Dear Clara,

The transition energy from the ground state of a soft mode to its first excited state is a difference of two levels, $E_1-E_0$. Variational Monte Carlo (VMC) estimates the energies of trial functions. In an even potential, the energies of an even and an odd trial function are upper bounds on $E_0$ and $E_1$, and two upper bounds do not bound a difference. Lower bounds are needed too, and the variance of the local energy supplies them. Here is a problem in which both kinds of bound are worked out for a model of a soft mode in SrTiO$_3$.

## The problem

One soft-mode displacement $u$ moves in a cubic cell of SrTiO$_3$ while all other coordinates are held fixed. The lattice constant $a=$ 3.905 Å (compiled room-temperature value, listed by Zhang, 2017) serves as the unit of length, and $s=u/a$. The Hamiltonian is

$$H=-\tau\frac{d^2}{ds^2}+As^2+Bs^4,\qquad \tau=\frac{\hbar^2}{2Ma^2}.$$

Three parameters are assumed: the mode mass $M=$ 20 amu, the harmonic coefficient $A=$ 0.3 eV and the quartic coefficient $B=$ 200 eV. All energies below are therefore those of the model. The levels are $E_0<E_1<E_2<\dots$, counted from the potential minimum at $s=0$.

The trial function for the ground state is the normalised Gaussian

$$\psi(s)=(2\pi q)^{-1/4}\,e^{-s^2/4q},$$

so that VMC samples $s$ from a normal distribution with variance $q$.

1. Find the $q$ that minimises the energy $E_V$, and the standard deviation $\sigma$ of the local energy there.
2. Find what Weinstein's bound says about $E_0$.
3. Find a proven lower bound $L_1$ on $E_1$ and use it in Temple's bound on $E_0$.
4. Improve the result by parity.
5. Treat an odd trial function in the same way, and enclose $E_1-E_0$ between two numbers.
6. A run draws 10⁶ independent samples from $\psi^2$. Find the standard error of the Temple bound from part 4.

## The two bounds

Since $A$ and $B$ are positive, the potential grows without limit. The spectrum is then discrete and the eigenfunctions form a complete set. The trial functions used here are polynomials times Gaussians, and $H$ turns them into functions of the same kind. Both $\langle H\rangle$ and $\langle H^2\rangle=\lVert H\psi\rVert^2$ are therefore finite.

Let a normalised trial function contain the level $E_n$ with probability $p_n$, with $\sum_n p_n=1$. The local energy is $E_L=(H\psi)/\psi$, and its mean and variance over $\psi^2$ are

$$E_V=\sum_n p_nE_n,\qquad \sigma^2=\int\psi^2(E_L-E_V)^2\,ds=\sum_n p_n(E_n-E_V)^2 .$$

**Weinstein.** The variance is an average of the squared distances $(E_n-E_V)^2$, so the smallest of these distances cannot exceed $\sigma$. Some level therefore lies in the interval from $E_V-\sigma$ to $E_V+\sigma$. The argument does not say which level it is. If a number $L\le E_1$ is known and $E_V+\sigma<L$, every level from $E_1$ upwards lies outside the interval. The level inside is then $E_0$, and $E_0\ge E_V-\sigma$.

**Temple.** Suppose $E_V<L\le E_1$. In the sum

$$\langle(H-E_0)(H-L)\rangle=\sum_n p_n(E_n-E_0)(E_n-L)$$

the term $n=0$ vanishes, and every later term is a product of two factors that are not negative. The sum is thus at least zero. Multiplying out the left side with $\langle H^2\rangle=\sigma^2+E_V^2$ gives

$$\sigma^2+(E_V-E_0)(E_V-L)\ge0 .$$

Division by the positive number $L-E_V$ yields

$$E_0\ \ge\ E_V-\frac{\sigma^2}{L-E_V}.$$

When $E_V+\sigma<L$, the subtracted term is smaller than $\sigma$. The condition that ties Weinstein's interval to $E_0$ thus also makes Temple's bound the higher of the two.

**Parity.** The potential is even in $s$. By the oscillation theorem for one-dimensional problems, the eigenfunction of $E_n$ has $n$ nodes, and so it is even for even $n$ and odd for odd $n$. An even trial function has $p_1=p_3=\dots=0$. The first nonzero term after $n=0$ is then $n=2$, and the proof goes through with the weaker condition $E_V<L\le E_2$. For an odd trial function the lowest level present is $E_1$ and the next is $E_3$. The same proof bounds $E_1$ from below if $E_V<L\le E_3$.

## Part 1: energy and variance

The kinetic scale is $\tau=$ 0.006853 meV. Two derivatives of the Gaussian give $\psi''/\psi=s^2/4q^2-1/2q$, hence

$$E_L(s)=\frac{\tau}{2q}+\left(A-\frac{\tau}{4q^2}\right)s^2+Bs^4 .$$

With $\langle s^2\rangle=q$ and $\langle s^4\rangle=3q^2$ the mean is

$$E_V(q)=\frac{\tau}{4q}+Aq+3Bq^2 .$$

Setting $dE_V/dq=0$ gives

$$4Aq^2+24Bq^3=\tau .$$

The left side rises from zero without limit, so there is one positive root $q_0$. It is the minimum, because $E_V$ grows both for $q\to0$ and for $q\to\infty$. Numerically $q_0=$ 0.001049, which is a root-mean-square displacement $a\sqrt{q_0}=$ 0.126 Å. The three parts of the energy are

- kinetic: $\tau/4q_0=$ 1.634 meV,
- harmonic: $Aq_0=$ 0.3146 meV,
- quartic: $3Bq_0^2=$ 0.6597 meV,

with the sum $E_V=$ 2.608 meV.

At the minimum $\tau/4q_0^2=A+6Bq_0$. Inserting this into $E_L-E_V$ removes $A$ and $\tau$:

$$E_L-E_V=B\left(s^4-6q_0s^2+3q_0^2\right)=\kappa\,(y^4-6y^2+3),\qquad y=\frac{s}{\sqrt{q_0}},\quad \kappa=Bq_0^2 .$$

The bracket is the fourth Hermite polynomial for the standard normal weight, whose mean square is $4!=24$. Therefore

$$\sigma=\sqrt{24}\,Bq_0^2= 1.077\ \text{meV}.$$

## Part 2: Weinstein

Some level lies between 1.531 meV and 3.685 meV. To call it $E_0$ we need a number below $E_1$ that exceeds the upper end. Part 3 supplies $L_1=$ 7.825 meV, which does. Hence $E_0\ge$ 1.531 meV.

## Part 3: a proven $L$, and Temple

A variational energy for $E_1$ is an upper bound, so it cannot be used as $L$. What we need is a solvable Hamiltonian that lies below $H$. For any $b>0$,

$$s^4=(s^2-b)^2+2bs^2-b^2\ \ge\ 2bs^2-b^2 .$$

Replacing $s^4$ by the right side leaves a harmonic oscillator with the coefficient $k=A+2Bb$ and a constant shift $-Bb^2$. Its expectation value is no larger than that of $H$ in any state. By the min-max theorem each of its levels then lies at or below the level of $H$ with the same number. The oscillator $-\tau\,d^2/ds^2+ks^2$ has the levels $(2n+1)\sqrt{\tau k}$, so

$$E_n\ \ge\ (2n+1)\sqrt{\tau(A+2Bb)}-Bb^2 .$$

This holds for every $b>0$, and we take the $b$ that makes the right side largest. The derivative with respect to $b$ vanishes when

$$4b^2(A+2Bb)=(2n+1)^2\tau .$$

There is one positive root $b_n$, and it is the maximum because the right side of the bound is concave in $b$. Call the resulting value $L_n$.

| $n$ | $b_n$ | $L_n$ (meV) |
|---|---|---|
| 1 | 0.003146 | 7.825 |
| 2 | 0.004511 | 14.92 |
| 3 | 0.005703 | 22.94 |

With $L_1$, the denominator in Temple's bound is $L_1-E_V=$ 5.216 meV and the numerator is $\sigma^2=$ 1.161 meV². Thus

$$E_0\ \ge\ E_V-\frac{\sigma^2}{L_1-E_V}= 2.386\ \text{meV}.$$

The proof that $L\le E_1$ cannot be skipped. As $L\to\infty$, Temple's expression tends to $E_V$. Here $\sigma>0$, so $\psi$ is no eigenfunction and $E_V$ lies above $E_0$. An $L$ chosen too high can therefore produce a false lower bound.

## Part 4: parity

The Gaussian is even, so $L_2$ may replace $L_1$:

$$E_0\ \ge\ T_0=E_V-\frac{\sigma^2}{L_2-E_V}= 2.514\ \text{meV}.$$

Together with $E_0\le E_V$ this encloses the ground-state energy in an interval of width 0.0943 meV. The trial function and its variance are the same as in part 3, and the gain comes from the larger denominator.

How does Temple's expression change with $L$, and where does it cease to be a lower bound on $E_0$? The plot shows $E_V-\sigma^2/(L-E_V)$ for the Gaussian with $E_V=$ 2.608 meV and $\sigma=$ 1.077 meV held fixed, together with the value of $E_0$ from the diagonalisation in part 5. The expression rises from $L_1$ to $L_2$ and is still below $E_0$ there, but it crosses $E_0$ at $L=$ 38 meV, and beyond that it is a false bound.

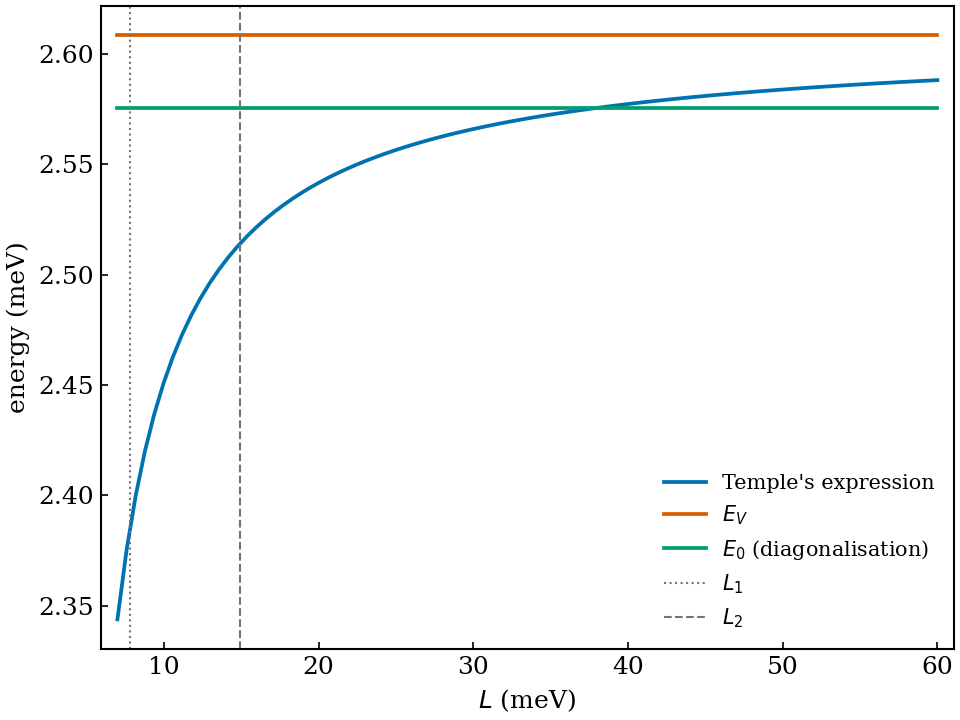

## Part 5: the transition energy

For the first excited level take $\chi(s)\propto s\,e^{-s^2/4q}$. Its local energy is

$$E_L(s)=\frac{3\tau}{2q}+\left(A-\frac{\tau}{4q^2}\right)s^2+Bs^4 .$$

The density $\chi^2$ is $s^2/q$ times the former normal density, which gives $\langle s^2\rangle=3q$ and $\langle s^4\rangle=15q^2$. The energy is

$$E_V'(q)=\frac{3\tau}{4q}+3Aq+15Bq^2,$$

and its minimum $q_1$ solves $4Aq^2+40Bq^3=\tau$. This gives $q_1=$ 9.023 × 10⁻⁴ and $E_V'=$ 8.951 meV. Since $\chi$ is odd, $E_V'$ is an upper bound on $E_1$.

At the minimum $\tau/4q_1^2=A+10Bq_1$, and the local energy deviates from its mean by

$$E_L-E_V'=B\left(s^4-10q_1s^2+15q_1^2\right).$$

The mean square of this polynomial over $\chi^2$ is $120\,B^2q_1^4$, so that

$$\sigma'=\sqrt{120}\,Bq_1^2= 1.784\ \text{meV}.$$

The next odd level satisfies $E_3\ge L_3$, and $E_V'<L_3$. Temple's bound in the odd sector is

$$E_1\ \ge\ T_1=E_V'-\frac{\sigma'^2}{L_3-E_V'}= 8.723\ \text{meV}.$$

The smallest possible difference pairs the lower bound on $E_1$ with the upper bound on $E_0$, and the largest pairs the other two:

$$T_1-E_V\ \le\ E_1-E_0\ \le\ E_V'-T_0 .$$

| Quantity | Lower bound (meV) | Upper bound (meV) |
|---|---|---|
| $E_0$ | 2.514 | 2.608 |
| $E_1$ | 8.723 | 8.951 |
| $E_1-E_0$ | 6.115 | 6.437 |

Division by $hc$ turns the last row into wavenumbers: the model's transition lies between 49.32 cm$^{-1}$ and 51.92 cm$^{-1}$.

**A check by diagonalisation.** Let $c$ and $c^\dagger$ be ladder operators with $[c,c^\dagger]=1$ whose lowest state is our Gaussian $\psi$ at $q_0$. Then $s=\sqrt{q_0}\,(c+c^\dagger)$ and $d/ds=(c-c^\dagger)/2\sqrt{q_0}$, so

$$H=-\frac{\tau}{4q_0}(c-c^\dagger)^2+Aq_0(c+c^\dagger)^2+Bq_0^2(c+c^\dagger)^4 .$$

The matrix of $H$ in the first 32 oscillator states has the lowest eigenvalues 2.5755 meV and 8.8708 meV. A matrix with 26 states reproduces both to within one part in a million. Their difference is 6.295 meV, and all three values lie between the bounds in the table.

## Part 6: the sampling error

So far $E_V$ and $\sigma^2$ were integrals. A run with $N$ independent samples replaces them by the sample mean and the sample variance of $E_L$. Keep $q_0$ and $L_2$ fixed before the run, and write $\varepsilon=E_L-E_V$ and $\Delta=L_2-E_V=$ 12.31 meV. The derivatives of $T_0=E_V-\sigma^2/\Delta$ are

$$\frac{\partial T_0}{\partial E_V}=1-\frac{\sigma^2}{\Delta^2}\equiv g,\qquad \frac{\partial T_0}{\partial\sigma^2}=-\frac1\Delta .$$

To leading order in $1/N$, the error of the estimated $T_0$ is therefore the sample average of $g\varepsilon-(\varepsilon^2-\sigma^2)/\Delta$, a quantity with mean zero. Its variance divided by $N$ is

$$(\delta T_0)^2=\frac1N\left[g^2\sigma^2-\frac{2g\mu_3}{\Delta}+\frac{\mu_4-\sigma^4}{\Delta^2}\right],\qquad \mu_m=\langle\varepsilon^m\rangle .$$

Since $\varepsilon=\kappa(y^4-6y^2+3)$ with $y$ standard normal, the moments are Gaussian integrals:

$$\mu_3= 1728\,\kappa^3,\qquad \mu_4= 368064\,\kappa^4,\qquad \kappa= 0.2199\ \text{meV}.$$

The three terms in the bracket are 1.14 meV², −2.96 meV² and 5.67 meV². For $N=$ 10⁶ the standard error is

$$\delta T_0= 0.00196\ \text{meV},$$

against $\sigma/\sqrt N=$ 0.00108 meV for the energy itself. The bound is noisier than the energy, because the third term carries the fluctuations of the sample variance.

A margin of three standard errors lowers the bound of part 4 from 2.5139 meV to 2.5080 meV. That shift is smaller than the distance $E_V-T_0=$ 0.0943 meV between the two bounds on $E_0$. With this trial function and this $N$, the width of the enclosure is thus set by the variance $\sigma^2$ and by $L_2$, and less by the sampling.